# Estimating the pinch-off voltage from the saturation current

A long silicon n-channel transistor is modelled with classical charge-sheet theory and constant mobility. Gate and drain stay at 1.2 V relative to the substrate. As the channel is widened, the source voltage $V_S$ is raised to hold the source transconductance $g_s$ fixed. Only currents are drawn, but they contain the pinch-off voltage $V_P$.

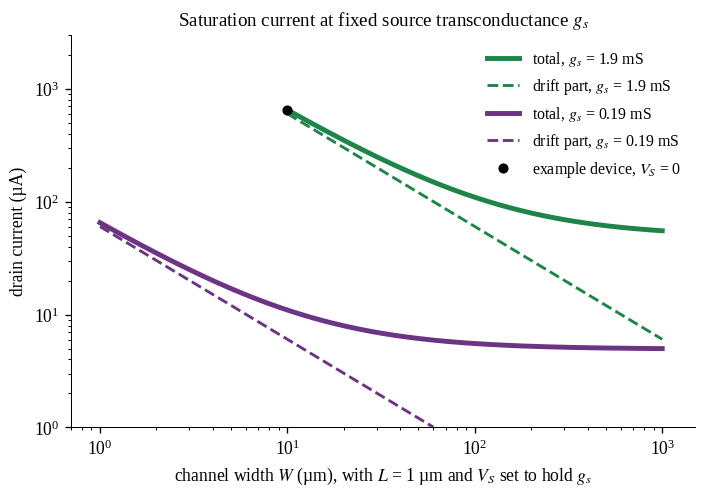

1. **The dashed lines fall one decade per decade of width.** Let $q_s$ be the source inversion charge in units of $2nC_{ox}U_T$, with slope factor $n$, oxide capacitance per area $C_{ox}$ and thermal voltage $U_T$. Since $g_s\propto Wq_s$, fixing $g_s$ makes $q_s\propto1/W$. The drift current, proportional to $Wq_s^2$, then also goes as $1/W$.

2. **The solid curves level off.** The diffusion current is proportional to $Wq_s$, just like $g_s$, and equals $g_sU_T$ at every width. The solid–dashed difference is therefore constant in microamperes, though the logarithmic axis makes it appear to open. At the far right the purple curve is almost pure diffusion: about 5 µA divided by 0.19 mS gives $U_T\approx26$ mV.

3. **Purple is green moved one decade left and one decade down.** In saturation $I/(g_sU_T)=1+q_s$, and $q_s$ depends only on $W/g_s$. The green floor must therefore lie at ten times the purple one, near 50 µA, although the green curve has not quite reached it at the right edge.

4. **Each dashed line crosses the floor level of its own solid curve.** There drift equals diffusion, so $q_s=1$. Follow the green dashed line down to 50 µA and read the width, $W_1$. The purple pair offers a check: its dashed line should meet 5 µA at one tenth of that width.

5. **The black point lies far to the left of this crossing.** Its solid and dashed curves almost touch, so their difference is a poor measure of diffusion. The horizontal distance is a better one: because $q_s\propto1/W$, the charge at the point is $q_s=W_1/W_{\text{point}}$.

6. **At the black point the source is at zero volts.** The charge–voltage relation $2q_s+\ln q_s=(V_P-V_S)/U_T$ then reduces to

$$V_P=U_T\left(2q_s+\ln q_s\right).$$

Insert your ratio from step 5 and the thermal voltage from step 2. The result should fall near 0.7 V. The linear term dominates, so a 10% error in $W_1$ shifts the answer by roughly 65 mV. Quantum confinement, absent from this model, would lower $V_P$ by a similar amount, about 70 mV in an effective-mass estimate for weak inversion.